\section*{How does the step count of layer-doubling decimation respond to broadening, tolerance, energy and spin?}

\textbf{Question.} I obtain the surface Green's function of the semi-infinite electrodes of an Fe/MgO/Fe junction from the L\'opez Sancho recursion. I work at the complex energy $z=E+i\eta$ with $\eta=1$ meV, and I stop when the renormalised interlayer coupling falls below a fraction $\tau=10^{-8}$ of its initial value. What happens to the number of steps if I

\begin{itemize}
\item[(a)] divide $\eta$ by $1000$,
\item[(b)] square the tolerance,
\item[(c)] move $E$ to where the group velocity is a quarter as large,
\item[(d)] move $E$ onto the band edge,
\item[(e)] pass to a spin channel with no propagating state at $E$,
\item[(f)] reverse the magnetisation of one electrode, or thicken the MgO?
\end{itemize}

Can the sign and size of each effect be predicted before running anything?

\textbf{Answer.} Yes. Each step doubles the number of layers summed, so the step count is the base-2 logarithm of the number of layers over which the Bloch wave decays to your tolerance.

\subsection*{Model and recursion}

Take a model electrode with one orbital per layer $j=0,1,2,\dots$, in which spin and transverse wave vector are conserved. Each channel is then a chain with on-site energy $\varepsilon$ and nearest-layer hopping $t>0$, both uniform up to the surface. With layer spacing $d$, the band is $E=\varepsilon+2t\cos kd$. The barrier is attached afterwards, through its coupling to layer $0$.

Call the couplings to the next and the previous layer $\alpha$ and $\beta$, and the surface on-site energy $\varepsilon^{\rm s}$. The first column of $G=(z-H)^{-1}$ obeys
\begin{equation}
(z-\varepsilon^{\rm s})G_{00}=1+\alpha G_{10},\qquad
(z-\varepsilon)G_{j0}=\beta G_{j-1,0}+\alpha G_{j+1,0}\quad(j\ge1).
\end{equation}
Solving for the odd layers and substituting into the even ones gives equations of the same form. With $g_n=(z-\varepsilon_n)^{-1}$,
\begin{equation}
\begin{aligned}
\alpha_{n+1}&=\alpha_n g_n\alpha_n, &
\varepsilon_{n+1}&=\varepsilon_n+\alpha_n g_n\beta_n+\beta_n g_n\alpha_n,\\
\beta_{n+1}&=\beta_n g_n\beta_n, &
\varepsilon^{\rm s}_{n+1}&=\varepsilon^{\rm s}_n+\alpha_n g_n\beta_n,
\end{aligned}
\label{eq:rec}
\end{equation}
starting from $\alpha_0=\beta_0=t$ and $\varepsilon_0=\varepsilon^{\rm s}_0=\varepsilon$. After $n$ steps, $\alpha_n$ couples layer $0$ to layer $N=2^n$. Dropping it leaves $g^{\rm s}_n=(z-\varepsilon^{\rm s}_n)^{-1}$, the surface Green's function of a slab of $N$ layers.

\subsection*{Closed solution}

A Bloch wave $\lambda^j$ requires $\lambda+\lambda^{-1}=w$, where $w=(z-\varepsilon)/t$. For $\eta>0$ neither root lies on the unit circle. The decaying one, with principal square roots, is
\begin{equation}
\lambda=\tfrac12\left(w-\sqrt{w-2}\,\sqrt{w+2}\right)=e^{-\gamma-i\theta},
\qquad \gamma>0,\quad 0<\theta<\pi .
\label{eq:lam}
\end{equation}
Since $\alpha_n=\beta_n$, the ratio $r_n=(z-\varepsilon_n)/\alpha_n$ satisfies $r_{n+1}=r_n^2-2$, and $\alpha_{n+1}=\alpha_n/r_n$. Induction from $r_0=\lambda+\lambda^{-1}$ gives
\begin{equation}
r_n=\lambda^N+\lambda^{-N},\qquad
\alpha_n=t\,(\lambda^{-1}-\lambda)\,\frac{\lambda^N}{1-\lambda^{2N}} .
\label{eq:alpha}
\end{equation}
Each step shifts $\varepsilon^{\rm s}_n$ by half as much as $\varepsilon_n$, so $z-\varepsilon^{\rm s}_n=\tfrac12(tw+r_n\alpha_n)$ and
\begin{equation}
g^{\rm s}_n=\frac{\lambda}{t}\,\frac{1-\lambda^{2N}}{1-\lambda^{2N+2}}
\;\longrightarrow\; g^{\rm s}=\frac{\lambda}{t}.
\label{eq:gs}
\end{equation}

Put $A=|\lambda^{-1}-\lambda|$. Once $|\lambda|^N\ll1$, the coupling is $|\alpha_n|/t\simeq A|\lambda|^{2^n}$, and $|\alpha_{n+1}|/t\simeq|\alpha_n/t|^2/A$. This is quadratic convergence.

The modulus of the denominator in \eqref{eq:alpha} lies between $1-|\lambda|^{2N}$ and $1+|\lambda|^{2N}$. For $\tau\ll A$, the threshold $|\alpha_n|=\tau t$ is therefore crossed at $e^{-\gamma N}=\tau/A$, up to a relative correction of order $(\tau/A)^2$. The recursion stops at the first integer above
\begin{equation}
n_*=\log_2\frac{L}{\gamma},\qquad L=\ln\frac{A}{\tau}.
\label{eq:n}
\end{equation}

\subsection*{The decay per layer}

The real and imaginary parts of $\lambda+\lambda^{-1}=w$ are
\begin{equation}
E-\varepsilon=2t\cosh\gamma\cos\theta,\qquad \eta=2t\sinh\gamma\sin\theta .
\end{equation}
Inside the band, small $\gamma$ makes $\theta\simeq|k|d$, and the group speed is $v=2td\sin\theta/\hbar$. At an edge, the first equation gives $\sin\theta\simeq\gamma$. Outside the band, $|\cos\theta|\to1$ as $\eta\to0$. Hence
\begin{equation}
\gamma\simeq
\begin{cases}
\eta d/(\hbar v), & \text{inside the band, }\ \eta\ll2t\sin^2\theta,\\[2pt]
\sqrt{\eta/(2t)}, & \text{at an edge, }\ \eta\ll t,\\[2pt]
\operatorname{arcosh}\bigl(|E-\varepsilon|/2t\bigr), & \text{outside, }\ \eta\ll|E-\varepsilon|-2t .
\end{cases}
\label{eq:gamma}
\end{equation}
Inside the band $A\simeq2\sin\theta$, and for $|\ln A|\ll\ln(1/\tau)$ equation \eqref{eq:n} becomes
\begin{equation}
n_*\simeq\log_2\frac{\hbar v\,\ln(1/\tau)}{\eta d}.
\label{eq:band}
\end{equation}
The amplitude decays in a time $\hbar/\eta$, during which the wave travels $\ell=\hbar v/\eta$. The slab has to be $L$ such lengths thick.

\subsection*{Predictions by reasoning}

Assume $t=1$ eV, $d=0.15$ nm, a majority-spin channel with $E-\varepsilon_\uparrow=-1.2$ eV, and an exchange splitting $\varepsilon_\downarrow-\varepsilon_\uparrow=2$ eV. These are model parameters, and the numbers below belong to the model rather than to iron.

The majority channel is the reference case. It has $v=3.65 \times 10^{5}$ m/s, $\ell=240$ nm and $L=18.9$, so it needs $L/\gamma=3.02 \times 10^{4}$ layers, or $15$ steps. Any change to primed values shifts $n_*$ by
\begin{equation}
\Delta n_*=-\log_2\frac{\gamma'}{\gamma}+\log_2\frac{L'}{L}.
\label{eq:shift}
\end{equation}
For the predictions, use \eqref{eq:gamma} and replace $L$ by $\ln(1/\tau)$.

\textbf{(a) Smaller broadening: more steps.} The decay length grows by the factor $1000$, which costs $\log_21000=9.97$ steps. At $\eta=0$, equation \eqref{eq:alpha} becomes $\alpha_n=t\sin\theta/\sin N\theta$. Its modulus is at least $t\sin\theta$, so a tolerance below $\sin\theta$ is never met.

\textbf{(b) Squared tolerance: one more step.} Squaring $\tau$ doubles $\ln(1/\tau)$, and one step doubles the slab.

\textbf{(c) Lower velocity: fewer steps.} A slower wave travels less far before it decays. A quarter of the velocity, reached at $E-\varepsilon_\uparrow=-1.96$ eV, gives a quarter of $\ell$ and saves two steps.

\textbf{(d) Band edge: fewer steps again.} Although $v$ vanishes, $\gamma$ stays finite at $\sqrt{\eta/(2t)}$, and the predicted shift is $-5.16$. Because of the square root, dividing $\eta$ by $1000$ now costs half as much as in (a), namely $4.98$ steps.

\textbf{(e) Evanescent channel: the fewest steps.} The minority channel has $E-\varepsilon_\downarrow=-3.2$ eV, below its band. Its wave decays without any broadening, with $\gamma=1.05$. The predicted shift is $-10.71$, and reducing $\eta$ should cost nothing.

\textbf{(f) Reversed magnetisation or thicker barrier: no change in the total.} With both spins in one block, the matrices in \eqref{eq:rec} are diagonal. A test on the largest coupling waits for the channel with the largest $L/\gamma$, here the one with the slowest decaying Bloch factor. Reversal interchanges the two channels and leaves that maximum unchanged. The barrier thickness does not occur in \eqref{eq:rec}.

\subsection*{Calculation}

The calculated columns use \eqref{eq:lam} and \eqref{eq:n}, without the limiting forms \eqref{eq:gamma}. Shifts are measured from the reference case. In every row, iterating the recursion meets the stopping test at the step listed.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & Predicted $\Delta n_*$ & $\gamma$ & $n_*$ & Calculated $\Delta n_*$ & Steps\\
\hline
Reference & -- & $6.25 \times 10^{-4}$ & $14.88$ & -- & $15$\\
(a) $\eta/1000$ & $9.97$ & $6.25 \times 10^{-7}$ & $24.85$ & $9.97$ & $25$\\
(b) $\tau^2$ & $1$ & $6.25 \times 10^{-4}$ & $15.87$ & $0.98$ & $16$\\
(c) $v/4$ & $-2$ & $0.00250$ & $12.77$ & $-2.11$ & $13$\\
(d) lower edge & $-5.16$ & $0.0224$ & $9.45$ & $-5.43$ & $10$\\
(d) lower edge, $\eta/1000$ & $-0.18$ & $7.07 \times 10^{-4}$ & $14.08$ & $-0.81$ & $15$\\
(e) minority & $-10.71$ & $1.05$ & $4.21$ & $-10.68$ & $5$\\
(e) minority, $\eta/1000$ & $-10.71$ & $1.05$ & $4.21$ & $-10.68$ & $5$\\
\hline
\end{tabular}
\end{center}

Every prediction has the right sign and lies within one step of the calculated shift. The largest difference occurs at the edge with the smaller broadening. There $A\simeq2\sqrt{\eta/t}$ has dropped to $0.0020$, which lowers $L$ to $12.2$, and the second term of \eqref{eq:shift} contributes $-0.63$.

For (f), reversal takes one fixed spin direction from $15$ steps to $5$ and the other from $5$ to $15$. The two-spin block needs $15$ in either configuration.

The plot below shows $n_*$ from \eqref{eq:n} against $E-\varepsilon$ at $t=1$ eV, for the reference values $\eta=1$ meV and $\tau=10^{-8}$ and for the changes (a) and (b). The count is largest at the band centre, falls steeply across the edge at $E-\varepsilon=-2t$, and is small in the evanescent region, where the minority channel lies. Dividing $\eta$ by $1000$ adds about $10$ steps inside the band and nothing well outside it, whereas squaring $\tau$ adds about one step at every energy.

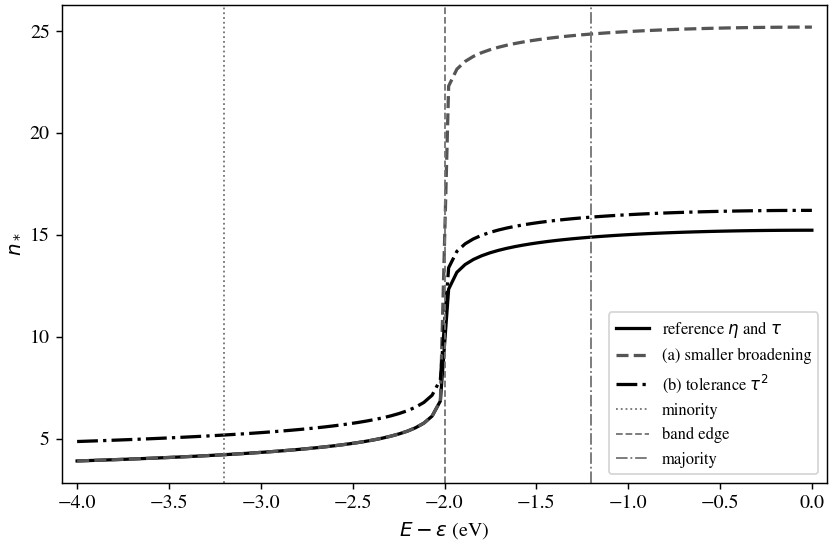

Finally, you can change the quantity being tested. From \eqref{eq:gs}, at fixed $\eta$,
\begin{equation}
\frac{g^{\rm s}_n}{g^{\rm s}}-1=-\frac{(1-\lambda^2)\,\lambda^{2N}}{1-\lambda^{2N+2}} .
\end{equation}
This error falls as $|\lambda|^{2N}$, whereas the coupling falls as $|\lambda|^N$. Applying $\tau$ to the relative error of $g^{\rm s}_n$ therefore halves the required thickness inside the band and saves one step. In the reference case, the relative error after $14$ steps is already $2.0 \times 10^{-9}$.